\section*{Trap-assisted tunnelling at a germanium storage node}

A DRAM storage node loses charge through its reverse-biased germanium junction. Electron emission from a deep trap is taken to set the generation current. The field $F>0$ is uniform over the tunnelling barrier, and the trap adds no Coulomb potential.

Let $E$ be the depth of a level below the conduction-band edge, $\Delta$ the trap depth, $m$ the tunnelling mass and $q>0$ the elementary charge. Phonons lift the electron from the trap to depth $E\le\Delta$, and it then tunnels out at constant energy. The model takes the emission rate per unit energy as
\begin{equation}
\frac{e_0}{kT}\,e^{E/kT}\,P(E),
\end{equation}
with $P=1$ for $E\le 0$. Levels above the edge then contribute the thermal rate $e_0$. For $E>0$ the WKB transmission of the triangular barrier is
\begin{equation}
P(E)=\exp\left[-\frac{2}{\hbar}\int_0^{E/qF}\!\sqrt{2m(E-qFz)}\,dz\right]
=\exp\left[-\frac{4\sqrt{2m}\,E^{3/2}}{3q\hbar F}\right].
\end{equation}
Define
\begin{equation}
x=\frac{E}{kT},\quad D=\frac{\Delta}{kT},\quad f=\frac{F}{F_0},\quad
F_0=\frac{\sqrt{24m(kT)^3}}{q\hbar}.
\end{equation}
The total rate is $(1+G)e_0$, where
\begin{equation}
G=\int_0^D e^{\varphi(x)}\,dx,\qquad
\varphi(x)=x-\frac{2x^{3/2}}{3\sqrt3\,f}.
\label{eq:G}
\end{equation}

\textbf{The case.} At 300 K the gap of germanium is 0.66 eV (compiled value, Wing 2021). The trap is assumed to lie at midgap, so $\Delta$ is 0.330 eV. The assumed tunnelling mass is 0.05 electron masses, and the assumed field is 0.03 V/nm. These give $F_0$ as 0.0165 V/nm, $f$ as 1.82 and $D$ as 12.8. The enhancements below belong to this model junction.

\section*{An attempt that is wrong}

\textbf{Warning: the answer of this section is wrong.}

\textbf{Predict:} thermal occupation favours deep levels, and tunnelling favours shallow ones. Where do they balance?

Setting $\varphi'(x)=1-\sqrt{x}/(\sqrt3 f)$ to zero gives
\begin{equation}
x_*=3f^2,\qquad \varphi(x_*)=f^2,\qquad
\varphi''(x_*)=-\frac{1}{6f^2}.
\label{eq:saddle}
\end{equation}
The attempt replaces $\varphi$ by its quadratic expansion and extends the limits:
\begin{equation}
G_{\mathrm{wrong}}=e^{f^2}\int_{-\infty}^{\infty}
e^{-(x-x_*)^2/(12f^2)}\,dx
=2\sqrt{3\pi}\,f\,e^{f^2}.
\label{eq:wrong}
\end{equation}
For the stated junction it reports an enhancement $G_{\mathrm{wrong}}$ of 305.

\section*{The symptom}

\textbf{Predict:} how large could $G$ become if every barrier were transparent?

Since $P\le1$, equation (\ref{eq:G}) obeys
\begin{equation}
G\le\int_0^D e^x\,dx=e^D-1
\end{equation}
at every field. Yet equation (\ref{eq:wrong}) grows without bound. At twice the assumed field it gives 35.6 times this ceiling. The procedure has therefore counted emission that the model does not contain.

At the assumed field itself, compare the saddle with the trap. The saddle lies at $x_*$ equal to 9.92, and the Gaussian has standard deviation $\sqrt6\,f$, which is 4.45. The trap, at $D$ equal to 12.8, is less than one standard deviation beyond the saddle.

\section*{The faulty line}

The stationary point in equation (\ref{eq:saddle}) is correct. The fault is the first equality in equation (\ref{eq:wrong}), where the limits $0$ and $D$ became $-\infty$ and $\infty$.

\textbf{Predict:} which end does more damage here?

The fractions of the Gaussian area outside the two limits are
\begin{equation}
s_{\mathrm{trap}}=\frac12\,\mathrm{erfc}\left(\frac{D-3f^2}{2\sqrt3\,f}\right),\qquad
s_{\mathrm{edge}}=\frac12\,\mathrm{erfc}\left(\frac{\sqrt3\,f}{2}\right).
\end{equation}
They are 26.2 per cent beyond the trap and 1.30 per cent beyond the band edge. The trap end does more damage: the attempt has counted tunnelling from levels below the trap.

\section*{The mended derivation}

Restoring the limits while keeping the quadratic exponent gives
\begin{equation}
G_{\mathrm{cut}}=2\sqrt{3\pi}\,f\,e^{f^2}
\left(1-s_{\mathrm{trap}}-s_{\mathrm{edge}}\right),
\end{equation}
which is 221. This removes the false area but still approximates $\varphi$.

\textbf{Predict:} can the integral be evaluated without a saddle expansion?

Put $a=2/(3\sqrt3 f)$ and expand $e^x$ in powers of $x$. All terms are positive, so they may be integrated one by one. With $t=ax^{3/2}$,
\begin{equation}
G=\frac23\sum_{n=0}^{\infty}\frac{a^{-2(n+1)/3}}{n!}\,
\gamma\left(\frac{2(n+1)}{3},\,aD^{3/2}\right),
\label{eq:series}
\end{equation}
where $\gamma(s,y)=\int_0^y t^{s-1}e^{-t}\,dt$. This is the model integral with its finite limits intact. It gives the correct enhancement $G$ as 213.

\textbf{Predict:} when does the short formula become valid?

Write $x=f^2u$. The exponent becomes $f^2[u-2u^{3/2}/(3\sqrt3)]$, with its maximum at $u=3$. Let $f\to\infty$ while $D/f^2$ stays fixed above $3$. The maximum then remains inside the interval, and Laplace's theorem gives
\begin{equation}
G\sim2\sqrt{3\pi}\,\frac{F}{F_0}\exp\left[\left(\frac{F}{F_0}\right)^2\right].
\end{equation}
The width test behind this limit is that both $x_*$ and $D-x_*$ be large compared with $\sqrt6\,f$. Merely having the saddle between trap and band edge is insufficient.

The mass enters through the optimal depth
\begin{equation}
E_*=kT\,x_*=\frac{q^2\hbar^2F^2}{8m(kT)^2}.
\end{equation}
At fixed field and temperature, halving $m$ doubles $E_*$. The saddle reaches the trap at
\begin{equation}
F_{\mathrm{t}}=\frac{kT\sqrt{8m\Delta}}{q\hbar},
\end{equation}
here 0.0340 V/nm. A smaller tunnelling mass therefore brings the trap-end failure to a lower field.

The saddle reaches the trap at $F_{\mathrm{t}}$, and at higher fields the stationary point lies outside the range of integration. The plot shows what this does to the enhancement, with the model integral $G$ and the saddle formula $G_{\mathrm{wrong}}$ drawn against field at 300 K for the stated trap depth and tunnelling mass. Beyond $F_{\mathrm{t}}$ the gap between them widens, and $G_{\mathrm{wrong}}$ eventually crosses the ceiling $e^D-1$, while $G$ stays below it.

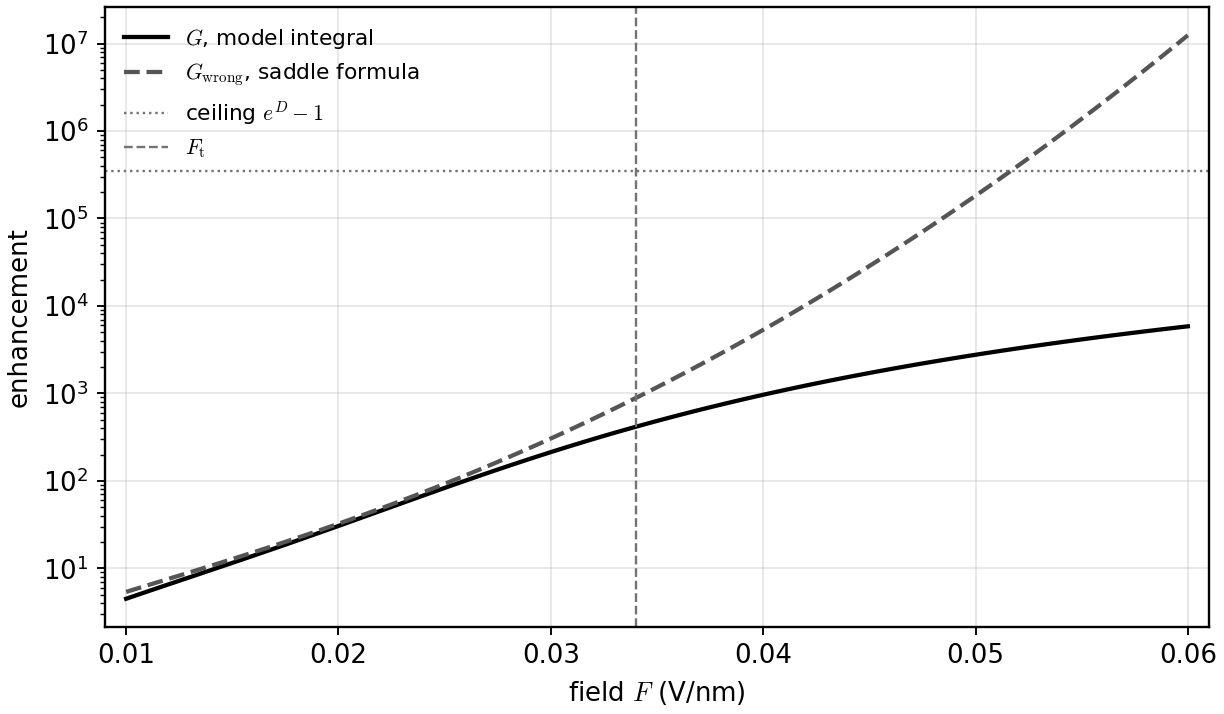

\section*{The size of the error}

The wrong enhancement is 1.43 times the correct one, an excess of 43.1 per cent.

\textbf{Predict:} does the mistake make the retention time look too long or too short?

Suppose a fixed charge may be lost, the current stays constant during the loss, and this generation is the sole leakage path. The retention time is then proportional to $1/(1+G)$, so
\begin{equation}
\frac{t_{\mathrm{wrong}}}{t_{\mathrm{correct}}}
=\frac{1+G}{1+G_{\mathrm{wrong}}}.
\end{equation}
This ratio is 0.700: the faulty integral makes the retention time look too short.